# Density response of gradient-corrected kinetic functionals in the uniform electron gas

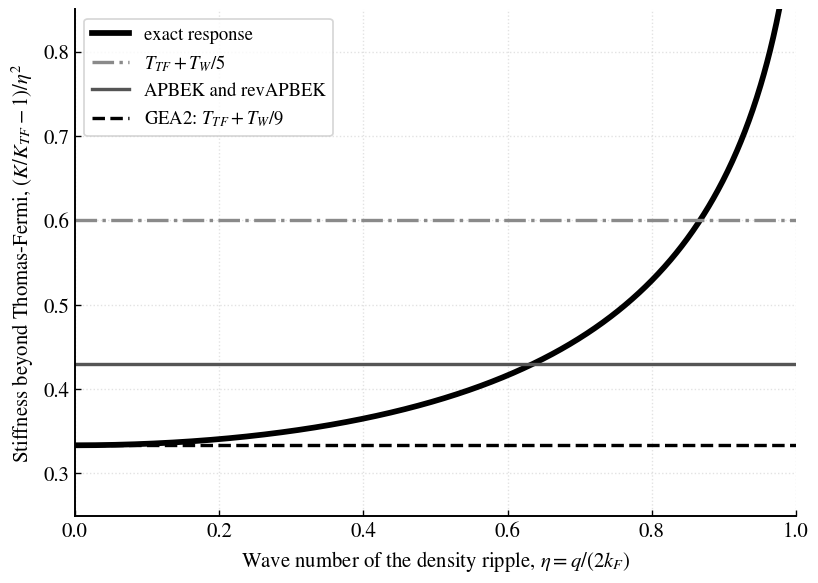

**Figure 1.** Static stiffness $K$ of the unpolarised, non-interacting uniform electron gas against a weak density ripple $b\cos(qx)$, from the analytic linear response (thick curve) and from approximate kinetic-energy functionals (horizontal lines). The kinetic energy per volume rises by $\tfrac14 Kb^2$. The vertical axis shows the fractional excess over the Thomas-Fermi stiffness $K_{TF}$, namely $K/K_{TF}-1$, divided by $\eta^2$, where $\eta = q/(2k_F)$ and $k_F$ is the Fermi wave number. $T_W$ is the von Weizsäcker energy. APBEK and revAPBEK coincide because they share the same small-gradient coefficient.

## From stiffness to ripple amplitude

A potential $v\cos(qx)$ acting on the electrons produces a ripple of amplitude $b=-v/K$. The amplitude $b_F$ predicted by an approximate functional can therefore be compared with the exact one using two heights in Fig. 1, $y$ on the thick curve and $y_F$ on the functional's line:

$$\frac{b_F}{b}=\frac{1+y\,\eta^2}{1+y_F\,\eta^2}.$$

At $\eta=0.8$, for example, the thick curve stands at about 0.53 and the second-order gradient expansion (GEA2, dashed) at 0.333. The ratio is $1.339/1.213=1.10$: GEA2 makes the gas too soft, and its ripple is 10% too large. Wherever the thick curve lies above a line, that functional over-responds; wherever it lies below, the functional under-responds. A crossing marks the one wavelength at which the amplitude is exact.

The factor $\eta^2$ determines how much a vertical gap matters. APBEK (solid grey line) misses the long-wavelength limit by 0.10, the largest gap it shows anywhere to the left of its crossing, yet the amplitude error vanishes there as $\eta\to0$. By $\eta=0.45$ the gap has shrunk to about 0.055, which changes $K/K_{TF}$ by only $0.20\times0.055=0.011$. The ripple is then about 1% too small, close to the largest deficit before the crossing. A functional with the wrong gradient coefficient thus gives nearly correct amplitudes over more than half of the plotted range.

The same reading relates the two outer lines. At $\eta=0.7$ the thick curve passes almost midway between GEA2 and $T_{TF}+T_W/5$. Half the separation of these lines is 0.13, and $0.49\times0.13=0.064$, or about 5% of the exact $K/K_{TF}$ at this wave number. The two functionals therefore err by nearly equal amounts in opposite directions, although only GEA2 has the correct limit at the left edge.

## Why a better coefficient is not enough

For a ripple of vanishing amplitude, any semilocal functional that multiplies the Thomas-Fermi integrand by an enhancement factor $F(s)=1+\mu s^2+\dots$, with $s$ the reduced density gradient, yields a horizontal line at $9\mu/5$. Changing $\mu$ moves the line up or down and shifts the wavelength of exact response, but cannot bend it. Higher powers of $s$ do not contribute at this order, so the different large-gradient limits of APBEK and revAPBEK leave no trace in Fig. 1. Their relative merit in strongly inhomogeneous densities has to be tested separately.

The exact curve, by contrast, steepens towards $q=2k_F$, where the ripple's wave vector spans the diameter of the Fermi sphere. It leaves the frame just before this point. The analytic response gives $K=2K_{TF}$ at $\eta=1$, which places the end of the curve at a height of 1. The amplitude ratio there is $2/(1+y_F)$: the ripple is 25% too large even for $T_{TF}+T_W/5$, the stiffest functional drawn, and 50% too large for GEA2. Removing the error at this one wavelength would require a von Weizsäcker weight of $1/3$, three times the weight that is exact for slowly varying densities.